# Direct CI: the sigma vector from a resolution of the identity

I want $\boldsymbol\sigma=\mathbf H\mathbf c$ for a full configuration-interaction (CI) vector $\mathbf c$ without storing $\mathbf H$. The plan is to write the two-electron operator as a product of one-electron replacement operators, insert a complete set of determinants between them, and let a matrix product do the work with the integrals.

## Premises and conventions

- There are $n$ real orthonormal spatial orbitals $\phi_p$, each with spin $\alpha$ or $\beta$. Indices $p,q,r,s$ run over all $n$ of them.
- The operators obey $\{a_{p\sigma},a^\dagger_{q\tau}\}=\delta_{pq}\delta_{\sigma\tau}$. Two creators anticommute, and so do two annihilators.
- The Hamiltonian is spin-free. Its one-electron integrals are $h_{pq}=h_{qp}$, and its two-electron integrals are in charge-cloud order,
$$(pq|rs)=\iint \phi_p(1)\phi_q(1)\,\frac{1}{r_{12}}\,\phi_r(2)\phi_s(2)\,d1\,d2 ,$$
in atomic units. Hence $(pq|rs)=(qp|rs)=(pq|sr)=(rs|pq)$.
- The CI space contains every determinant with fixed electron numbers $N_\alpha$ and $N_\beta$. I use no spatial symmetry. The number of determinants is
$$N_{\rm det}=\binom{n}{N_\alpha}\binom{n}{N_\beta}.$$
- Determinants are called $I,J,K$. Each is an ordered string of $\alpha$ creators followed by an ordered string of $\beta$ creators, acting on the vacuum.

The replacement operators are
$$E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma}.$$

## Step 1: the Hamiltonian as a product of replacements

The starting form is
$$H=\sum_{pq}h_{pq}E_{pq}+\frac12\sum_{pqrs}(pq|rs)\sum_{\sigma\tau}a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{s\tau}a_{q\sigma}.$$

I bring $a_{q\sigma}$ next to $a^\dagger_{p\sigma}$. Exchanging the two annihilators gives a minus sign, and then I pass $a_{q\sigma}$ through $a^\dagger_{r\tau}$:
$$\begin{aligned}
a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{s\tau}a_{q\sigma}
&=-a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{q\sigma}a_{s\tau}\\
&=-a^\dagger_{p\sigma}\left(\delta_{qr}\delta_{\sigma\tau}-a_{q\sigma}a^\dagger_{r\tau}\right)a_{s\tau}\\
&=a^\dagger_{p\sigma}a_{q\sigma}\,a^\dagger_{r\tau}a_{s\tau}-\delta_{qr}\delta_{\sigma\tau}\,a^\dagger_{p\sigma}a_{s\tau}.
\end{aligned}$$

Summing over both spins gives $E_{pq}E_{rs}-\delta_{qr}E_{ps}$. The second piece is a one-electron operator. Its contribution to $H$ is
$$-\frac12\sum_{ps}\Big[\sum_r(pr|rs)\Big]E_{ps}.$$

I rename $s$ as $q$ and absorb it into the one-electron part:
$$H=\sum_{pq}k_{pq}E_{pq}+\frac12\sum_{pqrs}(pq|rs)\,E_{pq}E_{rs},\qquad
k_{pq}=h_{pq}-\frac12\sum_r(pr|rq). \tag{1}$$

The permutational symmetry of the integrals makes $k_{pq}=k_{qp}$.

## Step 2: inserting the identity

The operator $E_{rs}$ moves one electron from orbital $s$ to orbital $r$ and keeps its spin. It therefore preserves $N_\alpha$ and $N_\beta$, so $E_{rs}|J\rangle$ lies in the CI space for every $J$ in it. On that space $\sum_K|K\rangle\langle K|$ is the identity, and I may write
$$\langle I|E_{pq}E_{rs}|J\rangle=\sum_K\langle I|E_{pq}|K\rangle\langle K|E_{rs}|J\rangle. \tag{2}$$

Now I take $\sigma_I=\sum_J\langle I|H|J\rangle c_J$, use (1) and (2), and do the sum over $J$ first. This defines
$$D_{rs}^K=\sum_J\langle K|E_{rs}|J\rangle c_J. \tag{3}$$

In the one-electron term I name the summed determinant $K$ instead of $J$. Both terms then carry the same left factor $\langle I|E_{pq}|K\rangle$, and everything to its right can be collected:
$$G_{pq}^K=k_{pq}c_K+\frac12\sum_{rs}(pq|rs)D_{rs}^K, \tag{4}$$
$$\sigma_I=\sum_K\sum_{pq}\langle I|E_{pq}|K\rangle\,G_{pq}^K. \tag{5}$$

Equations (3), (4) and (5) are the algorithm: gather, multiply by the integrals, scatter back. The elements $\langle I|H|J\rangle$ are never formed.

## Step 3: the coupling coefficients

For (3) and (5) I need $\langle K|E_{rs}|J\rangle$. Within one spin,
$$[a^\dagger_ra_s,a^\dagger_j]=\delta_{sj}a^\dagger_r .$$

So $a^\dagger_ra_s$ passes through the string and replaces the creator of $s$ by that of $r$, in place. If $s$ is empty the result is zero. If $r\neq s$ is already filled, the result contains the same creator twice and is also zero. Otherwise I restore the order of the string by moving $a^\dagger_r$ past the creators of the occupied orbitals strictly between $r$ and $s$. If there are $\nu$ of them, the coefficient is $(-1)^\nu$. A pair $a^\dagger_ra_s$ of spin $\beta$ commutes with all $\alpha$ creators, so the same rule holds for both spins.

For $r=s$ the coefficient is diagonal and equals the occupation 0, 1 or 2 of the orbital. The coefficients can thus be generated from the strings when needed.

To count them, I fix $K$ and one spin. The orbital $r$ must be one of the $N_\sigma$ filled ones in $K$. The orbital $s$ is then either $r$ itself or one of the $n-N_\sigma$ empty ones. Counted spin by spin, the gather (3) takes
$$g=\sum_\sigma N_\sigma(n-N_\sigma+1) \tag{6}$$
signed additions per determinant. The scatter (5) takes equally many, because the coefficients are those of the transposed operator.

## Step 4: packing the pairs, and the cost

Since $(pq|rs)=(pq|sr)$, equation (4) needs only the symmetric combinations
$$\bar D_{rs}^K=D_{rs}^K+D_{sr}^K\ \ (r>s),\qquad \bar D_{rr}^K=D_{rr}^K .$$

There are $M=n(n+1)/2$ pairs $r\ge s$. Also $G_{pq}^K=G_{qp}^K$, so I compute it for $p\ge q$ alone:
$$G_{pq}^K=k_{pq}c_K+\frac12\sum_{r\ge s}(pq|rs)\bar D_{rs}^K. \tag{7}$$

In (5), a pair $p>q$ then multiplies $\langle I|E_{pq}+E_{qp}|K\rangle$.

The sum in (7) is an $M\times M$ integral matrix times an $M\times N_{\rm det}$ matrix. With the factor $1/2$ stored in the integrals, the number of multiply-adds is
$$C=M^2N_{\rm det}=\frac{n^2(n+1)^2}{4}N_{\rm det}\;\longrightarrow\;\frac{n^4}{4}N_{\rm det}\quad\text{to leading order in }n. \tag{8}$$

Each column $K$ of (7) is independent of the others. I can therefore take $B$ determinants at a time: gather $\bar D$ for the block, multiply, add the block's contribution to $\boldsymbol\sigma$, and reuse the memory. With whole vectors $\mathbf c$ and $\boldsymbol\sigma$ in memory, the working arrays hold
$$S=2N_{\rm det}+M^2+M+2MB \tag{9}$$
numbers, for the two vectors, the integral matrix, $k$, and the blocks of $\bar D$ and $G$. The string tables are not included in this count.

## Step 5: a check by hand with two orbitals

I take $n=2$ and $N_\alpha=N_\beta=1$. The determinants, labelled by the $\alpha$ and then the $\beta$ orbital, are $11,12,21,22$, with coefficients $c_1,c_2,c_3,c_4$. Equation (3) gives
$$\begin{aligned}
\bar D_{11}&=(2c_1,\;c_2,\;c_3,\;0),\\
\bar D_{21}&=(c_2+c_3,\;c_1+c_4,\;c_1+c_4,\;c_2+c_3),\\
\bar D_{22}&=(0,\;c_2,\;c_3,\;2c_4).
\end{aligned}$$

The first component of (5) is $\sigma_1=2G_{11}^{(11)}+G_{21}^{(12)}+G_{21}^{(21)}$. From (7),
$$2G_{11}^{(11)}=2k_{11}c_1+2(11|11)c_1+(11|12)(c_2+c_3),$$
$$G_{21}^{(12)}+G_{21}^{(21)}=\Big[k_{12}+\tfrac12(11|12)+\tfrac12(22|12)\Big](c_2+c_3)+(12|12)(c_1+c_4).$$

Here $k_{11}=h_{11}-\frac12[(11|11)+(12|12)]$ and $k_{12}=h_{12}-\frac12[(11|12)+(22|12)]$. Adding the two lines,
$$\sigma_1=[2h_{11}+(11|11)]c_1+[h_{12}+(11|12)](c_2+c_3)+(12|12)c_4 .$$

These are the matrix elements that the Slater–Condon rules give for the first row. The exchange-type integral in $k_{11}$ has been cancelled by the path that leaves determinant $11$ and returns through $12$ and $21$.

This cancellation shows why the sum over $K$ has to be complete. Suppose I keep just the determinants $11$ and $22$, and restrict $K$ to them as well. The paths through $12$ and $21$ are lost, and the scheme returns
$$\begin{pmatrix}2h_{11}+(11|11)-(12|12)&0\\0&2h_{22}+(22|22)-(12|12)\end{pmatrix}$$
instead of
$$\begin{pmatrix}2h_{11}+(11|11)&(12|12)\\(12|12)&2h_{22}+(22|22)\end{pmatrix}.$$

For a truncated CI vector, $K$ must therefore run over every determinant that some $E_{rs}$ reaches from the truncated space, even where $c_K=0$. In full CI the space itself suffices, by Step 2.

## Step 6: zeros that the dense product does not use

The count (8) treats $\bar D$ as a full matrix. By Step 3, $D_{rs}^K$ vanishes unless $r$ is occupied in $K$, so $\bar D_{rs}^K$ vanishes unless $r$ or $s$ is. In the same way, the scatter uses $G_{pq}^K$ only if $p$ or $q$ is occupied in $K$. With $N=N_\alpha+N_\beta\le n$ electrons, at most $N$ spatial orbitals are occupied, and the number of pairs that touch one of them is at most
$$T=M-\frac{(n-N)(n-N+1)}{2}. \tag{10}$$

Skipping the other pairs lowers the bound per determinant from $M^2$ to $T^2$. The price is that the rows and columns of the integral matrix now depend on $K$.

For comparison I count the elements in one row of $\mathbf H$ that can be nonzero. The Slater–Condon rules allow at most two spin orbitals to differ. For $N_\alpha=N_\beta=2$, one spin string has $s_1=2(n-2)$ single and $s_2=\binom{n-2}{2}$ double replacements, so the row has at most
$$Z=1+2s_1+2s_2+s_1^2 \tag{11}$$
such elements: the diagonal, the singles, the doubles within one spin, and the doubles with one replacement in each spin.

## Numerical illustration: full CI of Be in cc-pVTZ

The basis has 4 s, 3 p, 2 d and 1 f contracted shells, with $2l+1$ real functions in a shell of angular momentum $l$. I orthonormalise all of them and keep every one, so $n$ = 30. The neutral atom has four electrons, all correlated, and I take $N_\alpha=N_\beta=2$. Numbers occupy 8 bytes, and I choose blocks of $B$ = 1000 determinants.

The sizes are $N_{\rm det}$ = 189225 and $M$ = 465. The work per determinant follows:

| Operation | Count per determinant |
|---|---|
| Gather, equation (6) | 116 |
| Integral product, $M^2$ | 216225 |
| Its leading term, $n^4/4$ | 202500 |
| Integral product without zero pairs, at most $T^2$ | 12996 |
| Row of a stored dense $\mathbf H$, $N_{\rm det}$ | 189225 |
| Row of a stored sparse $\mathbf H$, at most $Z$ | 4005 |

One sigma vector costs $C$ = 4.09 × 10¹⁰ multiply-adds in the integral product. The gather and scatter together are less than one hundredth of that count.

A dense $\mathbf H$ with all its elements would fill 286 GB (1 GB = $10^9$ bytes). The working arrays of (9) fill 12.2 MB (1 MB = $10^6$ bytes). Without blocking, $\bar D$ alone would take 0.704 GB.

The table also shows what is not gained here. For two $\alpha$ and two $\beta$ electrons, $N_{\rm det}=[n(n-1)/2]^2$, and so
$$\frac{M^2}{N_{\rm det}}=\left(\frac{n+1}{n-1}\right)^2>1 .$$

For this atom the integral product thus takes 1.14 times as many multiply-adds as a product with a stored dense $\mathbf H$, and a larger basis cannot bring the ratio below 1. The bound $Z$ for a sparse row, 4005, is lower than $N_{\rm det}$ and also lower than the bound $T^2$, 12996, for the integral product without the zero pairs. The gain for Be lies in storage and in the form of the work: the Hamiltonian matrix is replaced by an integral matrix of order $M$, applied to blocks of columns as a matrix product.

The integral product, with and without the zero pairs, is compared with a row of a stored $\mathbf H$, sparse and dense, as $n$ varies at fixed $N_\alpha=N_\beta$ = 2; the vertical line marks the basis used here. The curves for $M^2$ and $N_{\rm det}$ draw together as $n$ grows, with $M^2$ always the higher. The bounds $T^2$ and $Z$ rise more slowly, and $Z$ stays the lowest throughout.

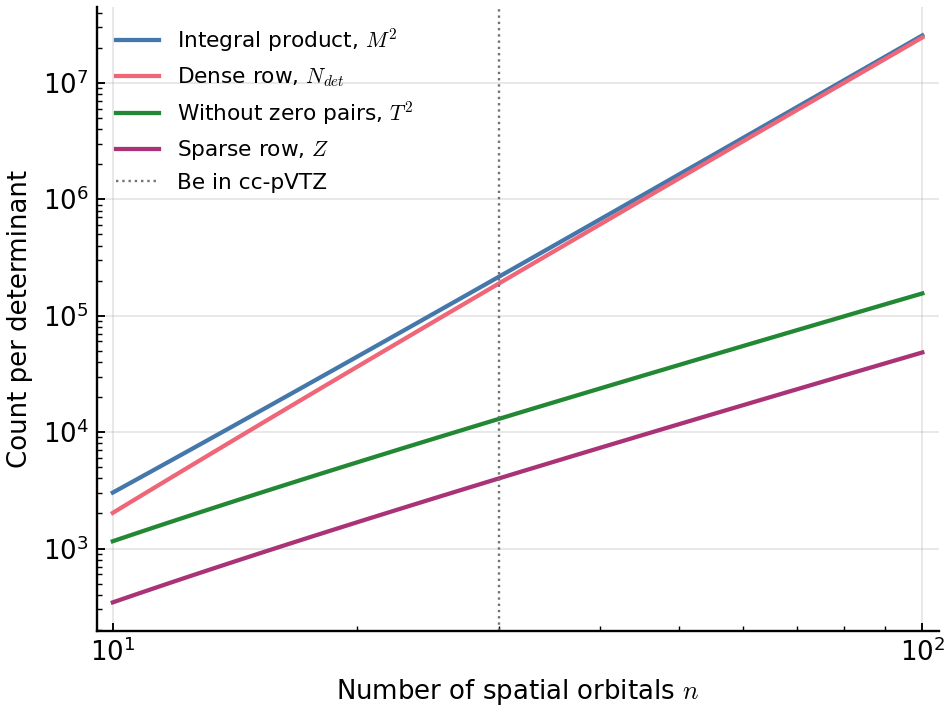

